Dear colleague,

To interpret your infrared measurements on a metal line at finite wave number, you need a dielectric function in which collisions damp the current without creating or destroying electrons. I shall derive one twice: from a kinetic equation in the frequency domain, and by counting collision histories in the time domain. It is the Mermin function,

$$\varepsilon_M(q,\omega)=1+\frac{(1+i\gamma/\omega)\,[\varepsilon_L(q,\omega+i\gamma)-1]}{1+\dfrac{i\gamma}{\omega}\,\dfrac{\varepsilon_L(q,\omega+i\gamma)-1}{\varepsilon_L(q,0)-1}},\tag{1}$$

where $\gamma>0$ is the collision rate and $\varepsilon_L$ is the Lindhard function of the collisionless gas.

## Conventions

Take an infinite, homogeneous gas of electrons of charge $-e$, mass $m$ and density $n$ on a rigid neutralising background. The band is $E_k=\hbar^2k^2/2m$, and the occupations $f_k=f(E_k)$ are those of the Fermi function at zero temperature. The Fermi wave number, velocity and energy are $k_F=(3\pi^2n)^{1/3}$, $v_F=\hbar k_F/m$ and $E_F=mv_F^2/2$, and the density of states at the Fermi level is $N_F=3n/mv_F^2$. I use SI units with vacuum permittivity $\varepsilon_{\rm vac}$, so that the plasma frequency is given by $\omega_p^2=ne^2/\varepsilon_{\rm vac}m$. The symbol $\int_k$ means $2\int d^3k/(2\pi)^3$, spin included.

An electron feels the potential energy $Ue^{i\mathbf q\cdot\mathbf r-i\omega t}$, which I treat to first order. It is the sum of an external part and the Hartree part of the induced density, $U=U_{\rm ext}+v_q\,\delta n$, with $v_q=e^2/\varepsilon_{\rm vac}q^2$. Define the response to this total potential by $\delta n=\chi U$. The longitudinal dielectric function is then

$$\varepsilon=\frac{U_{\rm ext}}{U}=1-v_q\chi,\tag{2}$$

and absorption at $\omega>0$ corresponds to $\operatorname{Im}\varepsilon>0$. Both derivations therefore have to find $\chi$ for independent electrons in a prescribed $U$.

To a transition from $\mathbf k$ to $\mathbf k+\mathbf q$ I assign an energy and a weight,

$$\Delta_k=E_{k+q}-E_k,\qquad w_k=\frac{f_k-f_{k+q}}{\Delta_k}.$$

The weight is non-negative, because $f$ does not increase with energy. The substitution $\mathbf k\to-\mathbf k-\mathbf q$ reverses $\Delta_k$ and preserves $w_k$, so the integral of $w_k$ times an odd function of $\Delta_k$ vanishes. For $\operatorname{Im}z>0$ define

$$\chi_0(z)=\int_k\frac{w_k\Delta_k}{\hbar z-\Delta_k}=\int_k\frac{w_k\Delta_k^2}{\hbar^2z^2-\Delta_k^2},\qquad \chi_s=-\int_k w_k.\tag{3}$$

The negative number $\chi_s$ is the limit of $\chi_0$ as $z\to0$. The Lindhard functions in (1) are $\varepsilon_L(q,z)=1-v_q\chi_0(z)$ and $\varepsilon_L(q,0)=1-v_q\chi_s$. Each route will show separately that $\chi_0$ is the collisionless response. From here on,

$$z=\omega+i\gamma,\qquad r=\chi_0(z)/\chi_s.$$

## First derivation: a kinetic equation with a constraint

Let the one-particle density matrix $\rho$ evolve under the kinetic energy $H_0$ and the potential, and let collisions drive it at the rate $\gamma$ towards a local equilibrium:

$$i\hbar\,\frac{\partial\rho}{\partial t}=[H_0+U,\rho]-i\hbar\gamma\,(\rho-\rho^{\rm loc}),\qquad \rho^{\rm loc}=f(H_0-\delta\mu).\tag{4}$$

The shift $\delta\mu$ of the chemical potential varies in space and time as $U$ does. Its amplitude is an unknown, which number conservation will fix.

**The target state.** Write $\rho=f(H_0)+\delta\rho$ and $\rho_k=\langle\mathbf k+\mathbf q|\delta\rho|\mathbf k\rangle$, and likewise for $\rho^{\rm loc}$. Being a function of $H_0-\delta\mu$, the target commutes with that operator. To first order, the matrix element of this vanishing commutator reads $\Delta_k\rho_k^{\rm loc}-(f_k-f_{k+q})\,\delta\mu=0$. Hence

$$\rho_k^{\rm loc}=w_k\,\delta\mu,\qquad \delta n^{\rm loc}=\int_k\rho_k^{\rm loc}=-\chi_s\,\delta\mu.\tag{5}$$

Since $\chi_s<0$, the density of the target rises where its chemical potential rises.

**The linearised equation.** The same matrix element of the commutator in (4) is $\Delta_k\rho_k+(f_k-f_{k+q})U$, so that

$$\hbar\omega\rho_k=\Delta_k\rho_k+w_k\Delta_kU-i\hbar\gamma\,(\rho_k-w_k\,\delta\mu).\tag{6}$$

Collecting the terms in $\rho_k$ gives

$$\rho_k=w_k\,\frac{\Delta_kU+i\hbar\gamma\,\delta\mu}{\hbar z-\Delta_k}.$$

The induced density is $\delta n=\int_k\rho_k$. The term in $U$ integrates to $\chi_0(z)U$, which for $\gamma\to0$ identifies $\chi_0$ as the collisionless response. For the term in $\delta\mu$ use the identity

$$\frac{1}{\hbar z-\Delta_k}=\frac{1}{\hbar z}\left(1+\frac{\Delta_k}{\hbar z-\Delta_k}\right),$$

whose integral with the weight $w_k$ is $[\chi_0(z)-\chi_s]/\hbar z$. Thus

$$\delta n=\chi_0(z)\,U+\frac{i\gamma}{z}\,[\chi_0(z)-\chi_s]\,\delta\mu.\tag{7}$$

**The constraint.** The particle current is $\mathbf j=\int_k(\hbar/m)(\mathbf k+\mathbf q/2)\rho_k$. Because $\Delta_k=(\hbar^2/m)\,\mathbf q\cdot(\mathbf k+\mathbf q/2)$, we have $\int_k\Delta_k\rho_k=\hbar\,\mathbf q\cdot\mathbf j$. Now integrate (6) over $\mathbf k$. The driving term is odd in $\Delta_k$ and drops out, leaving

$$\omega\,\delta n-\mathbf q\cdot\mathbf j=-i\gamma\,(\delta n-\delta n^{\rm loc}).\tag{8}$$

The continuity equation requires the left side to vanish. If you set $\delta\mu=0$, equation (7) gives $\varepsilon=\varepsilon_L(q,\omega+i\gamma)$, which I shall call the shifted Lindhard function. The right side of (8) is then $-i\gamma\,\delta n$: such collisions remove electrons from the crests of the density wave and insert them in the troughs, with no current in between. Conservation demands instead $\delta n^{\rm loc}=\delta n$, which by (5) means

$$\delta\mu=-\delta n/\chi_s.$$

**The result.** With this shift, (7) becomes $\delta n\,[1+(i\gamma/z)(r-1)]=\chi_0(z)U$. The bracket equals $(\omega+i\gamma r)/z$, and so

$$\chi_M=\frac{z\,\chi_0(z)}{\omega+i\gamma r}.\tag{9}$$

Divide numerator and denominator by $\omega$, insert the quotient in (2), and note that $r=[\varepsilon_L(q,z)-1]/[\varepsilon_L(q,0)-1]$. This gives (1).

## Second derivation: counting collision histories

This time I use no kinetic equation and no chemical potential. I follow the decay of a density wave of wave number $q$ and obtain the response from that decay.

**Decay determines response.** A linear, causal system with time-independent properties has a real kernel $R(t)$ such that

$$\delta n(t)=\int_0^\infty R(t')\,U(t-t')\,dt',\qquad \chi(\omega)=\int_0^\infty R(t)\,e^{i\omega t}\,dt.$$

Apply a static potential slowly from the remote past and remove it at $t=0$. The density amplitude starts from $\chi(0)U$ and afterwards equals $U\int_t^\infty R(t')\,dt'$. Write it as $\chi(0)U\,\Phi(t)$, which defines a relaxation function with $\Phi(0)=1$. Differentiation gives $R=-\chi(0)\,d\Phi/dt$, and an integration by parts gives

$$\chi(\omega)=\chi(0)\,[1+i\omega\tilde\Phi(\omega)],\qquad \tilde\Phi(\omega)=\int_0^\infty\Phi(t)\,e^{i\omega t}\,dt,\tag{10}$$

for $\operatorname{Im}\omega>0$. Real frequencies are reached as limits from above.

**Free flight.** Without collisions, the Kubo formula gives the kernel as $-i/\hbar$ times the ground-state commutator of the density at time $t$ with the density at time zero, per unit volume. The density wave is a sum of operators $c_k^\dagger c_{k+q}$, where $c^\dagger$ and $c$ create and annihilate electrons. Each evolves with the factor $e^{-i\Delta_kt/\hbar}$, and its commutator with its adjoint has the expectation value $f_k-f_{k+q}$. Therefore

$$R_0(t)=-\frac{i}{\hbar}\int_k(f_k-f_{k+q})\,e^{-i\Delta_kt/\hbar}=-\frac1\hbar\int_kw_k\Delta_k\sin\frac{\Delta_kt}{\hbar}.$$

Its transform is the second form of $\chi_0$ in (3), with static value $\chi_s$. The corresponding relaxation function is

$$\Phi_0(t)=\frac{\int_kw_k\cos(\Delta_kt/\hbar)}{\int_kw_k}.\tag{11}$$

This is an average of cosines with non-negative weights, so $|\Phi_0|\le1$. It tends to zero at long times by the Riemann–Lebesgue lemma. Applying (10) to the free gas at the complex frequency $z$ yields

$$\tilde\Phi_0(z)=\frac{r-1}{iz}.\tag{12}$$

**Collisions as resets.** Let collisions occur at the instants of a Poisson process of rate $\gamma$. At each instant the gas is replaced by the equilibrium state that has the density profile the gas had just before. For a density amplitude $a$, that is the ground state in the static potential $a/\chi_s$. This potential serves to specify the state and does not act in the subsequent flight. A reset changes the density nowhere, so particle number is conserved locally in each history. The observed density is the average over histories.

A gas that is already in equilibrium in a static potential is left unchanged by a reset. The static response with collisions is therefore still $\chi(0)=\chi_s$, and the state released at $t=0$ is the same as without them.

Now sort the histories by their first collision. With probability $e^{-\gamma t}$ there is none up to time $t$, and the amplitude has been multiplied by $\Phi_0(t)$. With probability $\gamma e^{-\gamma t'}dt'$ the first falls between $t'$ and $t'+dt'$. It restores the state that was released, with the amplitude multiplied by $\Phi_0(t')$. The Poisson process has no memory and the evolution is linear, so the remaining time contributes, on average, the factor $\Phi(t-t')$. Adding the two cases gives the renewal equation

$$\Phi(t)=e^{-\gamma t}\Phi_0(t)+\gamma\int_0^te^{-\gamma t'}\Phi_0(t')\,\Phi(t-t')\,dt'.\tag{13}$$

**Summing the histories.** The transform turns the convolution into a product, and the factor $e^{-\gamma t}$ moves the frequency from $\omega$ to $z$. Hence

$$\tilde\Phi(\omega)=\frac{\tilde\Phi_0(z)}{1-\gamma\tilde\Phi_0(z)}=\sum_{l=0}^\infty\gamma^l\,\tilde\Phi_0(z)^{l+1},\tag{14}$$

where term $l$ collects the histories with $l$ collisions. For $\operatorname{Im}\omega\ge0$,

$$|\gamma\tilde\Phi_0(z)|\le\gamma\int_0^\infty e^{-\gamma t}\,|\Phi_0(t)|\,dt<1.$$

The series thus converges uniformly, and the response has no pole on or above the real axis.

Inserting (12) in (14) gives $\tilde\Phi=(r-1)/(i\omega-\gamma r)$. Equation (10) then yields

$$\chi=\chi_s\left[1+\frac{i\omega\,(r-1)}{i\omega-\gamma r}\right]=\chi_s\,\frac{(i\omega-\gamma)\,r}{i\omega-\gamma r}=\frac{z\,\chi_0(z)}{\omega+i\gamma r}.$$

This is (9) again, and with (2) it is the Mermin function (1).

## Limits you can use as checks

Shifting the integration variable in the term with $f_{k+q}$ gives the second moment of the weights,

$$\int_kw_k\Delta_k^2=\int_kf_k\,(E_{k+q}+E_{k-q}-2E_k)=\frac{n\hbar^2q^2}{m}.$$

Wherever $w_k\neq0$, the size of $\Delta_k$ is at most $\hbar qv_F+\hbar^2q^2/2m$. When $\hbar|z|$ is much larger than this bound, (3) gives $\chi_0\to nq^2/mz^2$.

**The Drude limit.** As $q\to0$ at fixed $\omega$, the weight tends to $-df/dE$, so $\chi_s\to-N_F$, while $\chi_0$ and $r$ vanish as $q^2$. Then $\chi_M\to nq^2/m\omega z$ and

$$\varepsilon_M(0,\omega)=1-\frac{\omega_p^2}{\omega(\omega+i\gamma)}.\tag{15}$$

The shifted Lindhard function tends instead to $1-\omega_p^2/(\omega+i\gamma)^2$. The imaginary part of $\omega_p^2/(1-\varepsilon)$ is $\omega\gamma$ in the first case and $2\omega\gamma$ in the second. If you fitted that quantity with the shifted function to data obeying (15), you would obtain half the true rate.

**The static limit.** At $\omega=0$, equation (9) gives $\chi_M=\chi_0(i\gamma)/r=\chi_s$. Hence $\varepsilon_M(q,0)=\varepsilon_L(q,0)$ for any $\gamma$, and collisions leave static screening unchanged. At small $q$ this function grows as $3\omega_p^2/q^2v_F^2$, whereas the shifted function saturates at $1+\omega_p^2/\gamma^2$.

**The f-sum rule.** At large $|\omega|$ in the upper half-plane, $r\to0$ and $\varepsilon_M-1\to-\omega_p^2/\omega^2$. By the bound below (14), $\omega(\varepsilon_M-1)$ is analytic there. Its integral over a large semicircle, taken counterclockwise, is $-i\pi\omega_p^2$, so by Cauchy's theorem its integral along the real axis is $+i\pi\omega_p^2$. Since $R(t)$ is real, $\operatorname{Im}\varepsilon_M$ is odd in $\omega$, and

$$\int_0^\infty\omega\operatorname{Im}\varepsilon_M(q,\omega)\,d\omega=\frac\pi2\,\omega_p^2\tag{16}$$

for any $q$ and $\gamma$.

**The first nonlocal correction.** Take $q\ll k_F$ and $qv_F\ll|z|$. The weights then lie at the Fermi surface, where $\Delta_k=\hbar qv_F\cos\theta$ with $\theta$ the angle between $\mathbf k$ and $\mathbf q$. The angular averages of $\cos^2\theta$ and $\cos^4\theta$ are $1/3$ and $1/5$, so $\chi_0\simeq(nq^2/mz^2)(1+3q^2v_F^2/5z^2)$. Write (9) as $z/\chi_M=\omega/\chi_0+i\gamma/\chi_s$ and keep terms through $q^2$ in $nq^2/m\chi_M$. The result is

$$\varepsilon_M\simeq1-\frac{\omega_p^2}{\omega(\omega+i\gamma)-\beta^2q^2},\qquad \beta^2=v_F^2\,\frac{\tfrac35\omega+\tfrac13i\gamma}{\omega+i\gamma}.\tag{17}$$

A fluid with velocity $\mathbf V$, longitudinal modulus $C$ and equation of motion $mn(\partial_t+\gamma)\mathbf V=-n\nabla U-(C/n)\nabla\delta n$ has, by continuity, this same response if $C=mn\beta^2$. With $\tau=1/\gamma$,

$$C=K+\frac43\,G\,\frac{-i\omega\tau}{1-i\omega\tau},\qquad K=\frac23nE_F,\qquad G=\frac25nE_F.\tag{18}$$

Here $K=n^2/N_F$ is the static bulk modulus of the gas. If the remainder is assigned to shear, the gas is a Maxwell viscoelastic medium, with shear modulus $G$ for $\omega\tau\gg1$ and viscosity $G\tau$ for $\omega\tau\ll1$. In the latter regime (17) gives $\chi_M\simeq-N_FDq^2/(Dq^2-i\omega)$, the response of a conserved density that diffuses with the coefficient $D=v_F^2/3\gamma$.

## Numbers for a model metal line

To evaluate (1), put $x=q/2k_F$ and $u=z/qv_F$. Slicing the Fermi sphere perpendicular to $\mathbf q$, at the fraction $s$ of its radius, turns (3) into

$$\chi_0=\frac{N_F}{8x}\int_{-1}^1(1-s^2)\left[\frac1{u-x-s}-\frac1{u+x+s}\right]ds=-N_F\left[\frac12+\frac{g(u+x)-g(u-x)}{8x}\right],$$

where $g(a)=(1-a^2)\ln[(a+1)/(a-1)]$ with the principal logarithm. The static limit is

$$\chi_s=-N_F\left[\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|\right].$$

For the interior of a wiring line I take a model metal with the free-electron mass, an assumed density of 6 × 10²² cm⁻³ and an assumed collision energy $\hbar\gamma$ of 50 meV. All the following numbers belong to this model. Its Fermi energy is 5.59 eV, its plasma energy $\hbar\omega_p$ is 9.10 eV and its mean free path $v_F\tau$ is 18.5 nm. The moduli in (18) are $K$ = 35.8 GPa and $G$ = 21.5 GPa, and the diffusion coefficient is 86.3 cm²/s.

Choose a photon energy of 0.4 eV. The bound on $\Delta_k$ shows that collisionless absorption sets in at $q_c=\sqrt{k_F^2+2m\omega/\hbar}-k_F$, which is 0.426 nm⁻¹. The Mermin and shifted Lindhard functions take these values on either side of that threshold:

| $q$ (nm⁻¹) | $\operatorname{Re}\varepsilon_M$ | $\operatorname{Im}\varepsilon_M$ | $\operatorname{Re}\varepsilon_L(q,z)$ | $\operatorname{Im}\varepsilon_L(q,z)$ |
|---|---|---|---|---|
| 0 | −508 | 63.6 | −492 | 125 |
| 0.1 | −524 | 68.8 | −507 | 133 |
| 0.3 | −709 | 153 | −666 | 253 |
| 1 | 223 | 205 | 210 | 183 |
| 3 | 32.5 | 7.47 | 31.6 | 7.17 |

The real part of $\varepsilon_M$ is negative in the rows below $q_c$ and positive in those above it, so the local formula (15) has the wrong sign in the last two rows. At $q=0$ the shifted function overstates the imaginary part by the factor $2\omega^2/(\omega^2+\gamma^2)$, here 1.97. At zero frequency and $q$ = 0.1 nm⁻¹, the Mermin function is 2.91 × 10⁴, whereas the shifted function gives 1.22 × 10⁴.

Compared with the Mermin function at zero frequency, the shifted function screens too weakly at long wavelengths, as the plot of both against $q$ shows for the model metal with $\hbar\gamma$ = 50 meV. The two nearly agree when $q$ is well above the inverse mean free path, $1/v_F\tau$ = 0.054 nm⁻¹. Below it the Mermin function keeps growing as $1/q^2$, as it does without collisions, while the shifted function levels off at $1+\omega_p^2/\gamma^2$ = 3.31 × 10⁴.

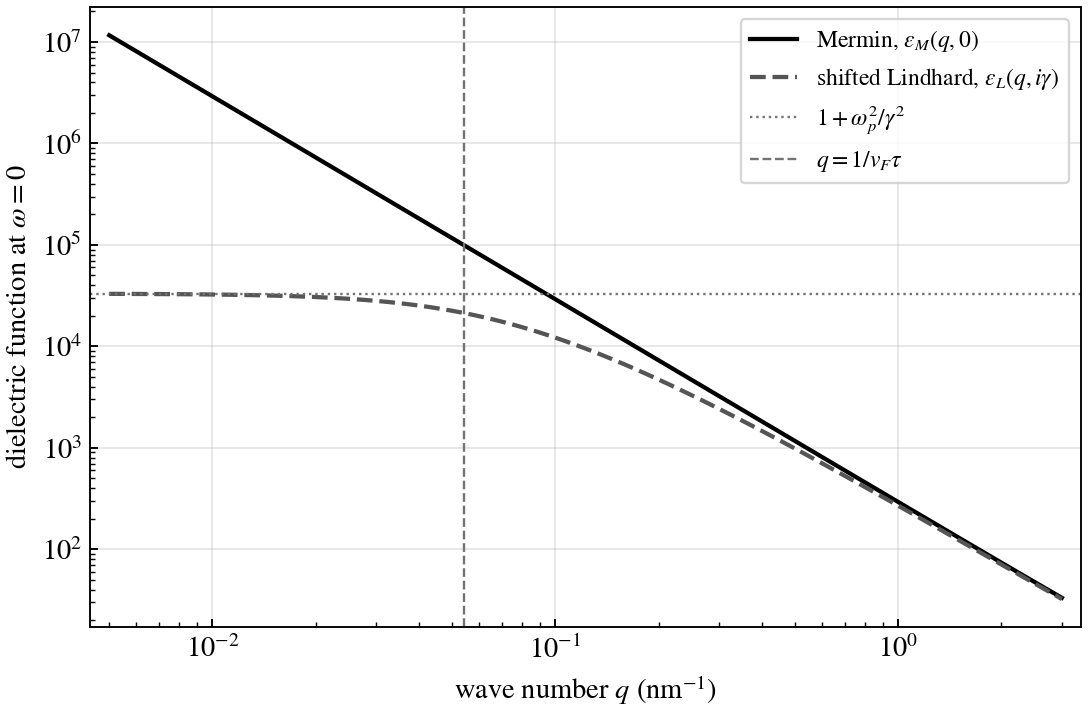

## What each route assumes

**Both routes** take an infinite, homogeneous gas with one parabolic band at zero temperature, on a background that does not polarise. Both work to first order in a longitudinal field and let the Coulomb interaction act through the Hartree potential. Equation (1) is thus the bulk longitudinal permittivity of that system.

**The kinetic route** adds four premises. The one-particle density matrix obeys a closed equation whose collision term is local in time. A single rate, independent of $\mathbf k$, $q$ and $\omega$, governs all its elements. The target of relaxation is an equilibrium state with one adjustable field, $\delta\mu$. Finally, the continuity equation is imposed to determine that field.

The third premise tells you what $\gamma$ means. By (5), the target has $\hbar\,\mathbf q\cdot\mathbf j^{\rm loc}=\delta\mu\int_kw_k\Delta_k=0$, so the collision term destroys longitudinal current at the rate $\gamma$. Your fitted $\gamma$ is therefore a rate of momentum loss to the background.

**The route through histories** adds three premises. The averaged response is linear, causal and invariant under time translation. Collisions are instantaneous and form a Poisson process that is independent of the state of the gas. Each collision keeps the density profile and erases everything else, leaving the equilibrium state with that profile.

Number conservation is here a property of each collision, and no condition has to be solved for it. The free-electron spectrum entered through $\Phi_0$ alone, and homogeneity ensured that free flight rescales the density wave without feeding other wave vectors. Equations (12) to (14) consequently give the form (9) for any homogeneous collisionless system that meets these three premises and whose relaxation function decays and obeys $|\Phi_0|\le1$.

**The two sets of premises meet** in the mean effect of a reset. During a short interval $dt$, a reset replaces $\rho$ by $\rho^{\rm loc}$ with probability $\gamma\,dt$. To first order the target is linear in the density, so the average state changes by $-\gamma\,dt\,(\rho-\rho^{\rm loc})$, which is the collision term of (4) with the constraint already satisfied. The agreement of the two derivations therefore checks the calculation, while the hypothesis of a single rate is common to both. That hypothesis is the one for you to test: if it holds together with the shared premises and all the other premises of either route, fits of (1) at different wave numbers and frequencies must return the same $\gamma$.